A neutral one-dimensional gas of charged sheets has an exact equation of state, which makes it a test case for approximate theories of electrolytes. Classical sheets of charge $\pm e$ and area $A$ move along a line and may pass through one another. Separating two opposite sheets by a distance $x$ costs $kT\,ux$, where $u=2\pi l_B/A$ and $l_B$ is the Bjerrum length. With $n$ the total number of sheets per length, $F$ the force on an uncharged end wall and $\beta=1/kT$, the ratio $\beta F/n$ depends on $n/u$ alone in a long system. Two closed laws and one eigenvalue problem compete to describe it.

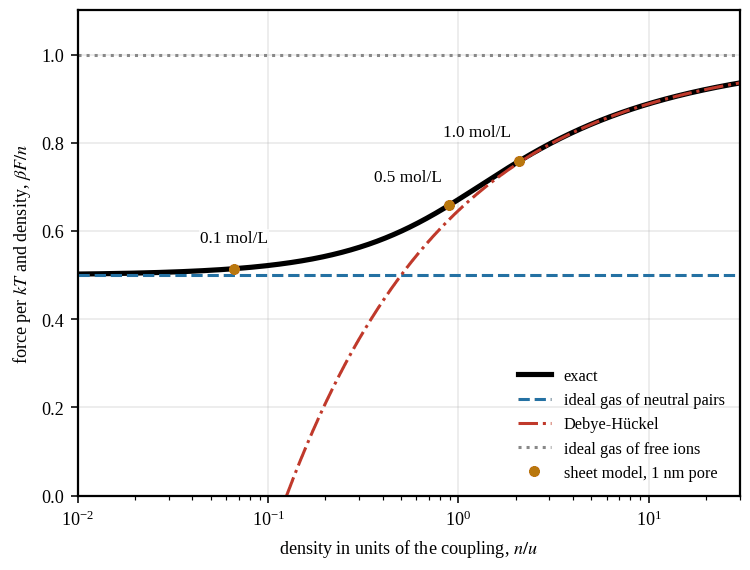

**The pair law.** At low density every sheet is bound to a partner by a potential that rises linearly without limit. The pairs have mean separation $1/u$ and act as single particles, so that $\beta F=n/2$ (blue, dashed). Dilution does not dissociate them, and the black curve settles on the blue line at the left instead of rising towards the dotted line of free ions. The law needs no information about the coupling, provided that the pairs seldom overlap. Expanding the exact result in the density gives the first correction,

$$\frac{\beta F}{n}=\frac12+\frac{7}{32}\,\frac nu+\dots$$

**The Debye-Hückel law.** With the inverse screening length $\kappa=\sqrt{2un}$, linearized screening theory gives

$$\frac{\beta F}{n}=1-\frac{\kappa}{4n}=1-\frac{1}{\sqrt{8n/u}}$$

(red, dash-dotted). Its range is the reverse of that in three dimensions, where Debye-Hückel theory is the limiting law of dilution. The reason lies in the number of charges within a screening length. In three dimensions this number scales as $n_3/\kappa^3\propto n_3^{-1/2}$, with $n_3$ the number density, and grows on dilution. For sheets it is $n/\kappa=\sqrt{n/2u}$ and grows on compression.

The law nevertheless needs no crowd of charges. At the marker for 1.0 mol/L, where the red and black curves are merging, $n/u\approx2.1$ and hence $n/\kappa\approx1.0$: one sheet per screening length is enough for the pressure to be correct within about half a percent. This accuracy has an analytical counterpart. At high fugacity $z$ (a number per length, equal for both species), the exact force is

$$\beta F=2z-\sqrt{uz}+\frac{u}{16}+\dots,$$

and the Debye-Hückel law reproduces all three terms.

**Choosing between the closed laws.** Over the range drawn, neither law lies visibly above the exact curve. The better one is therefore the higher one, and the change should be made where the blue and red lines cross. The abscissa of that crossing, inserted in $\kappa=\sqrt{2un}$, gives a screening length equal to the mean pair separation $1/u$. The two descriptions thus exchange rank when the cloud around a charge has shrunk to the size of a pair. The vertical distance from the crossing up to the black curve is the largest error of the combined rule, about 0.1 in $\beta F/n$.

The corrected pair law narrows this gap. At the marker for 0.5 mol/L, $n/u\approx0.9$, and it gives 0.70, while the Debye-Hückel law gives 0.63. The marker lies between these values, about 5% from each. For a pressure of that accuracy, closed formulas suffice throughout the range drawn.

**The exact route.** The remaining option is to find the largest eigenvalue of the operator

$$M=-u\,m^2+z\,(S_++S_-),$$

where the integer $m$ counts the net charge to the left of a point and $S_\pm$ change it by $\pm1$. This eigenvalue is $\beta F$, and the density follows from $n=z\,d(\beta F)/dz$. The method is most useful in the crossover and for derivatives of the pressure. Switching between the two uncorrected closed laws makes $d(\beta F)/dn$ jump from $\frac12$ to $\frac34$ at their crossing, which would imply a discontinuous compressibility that the exact gas does not have. The natural input is the fugacity, so a prescribed density requires a search over $z$. The matrix remains small: at the right edge of the figure $z/u\approx16$, and the root-mean-square value of $m$ is only about $\sqrt{\tfrac12\sqrt{z/u}}\approx1.4$.

**Use for narrow pores.** The orange markers apply the sheet model to monovalent salt at 300 K in a water-filled polymer pore of radius 1 nm with uncharged walls; their labels are reservoir activities. The low permittivity of the polymer guides the field along the pore, which motivates the model. For real ions the resulting pressures are order-of-magnitude estimates, because the near field of point charges and the exclusion of ion centres from the wall region give large corrections of opposite sign. The pair plateau is also limited in such a pore. Field lines eventually leak into the polymer, a lone ion costs a finite energy of roughly $4\,kT$, and sufficient dilution would free the ions after all.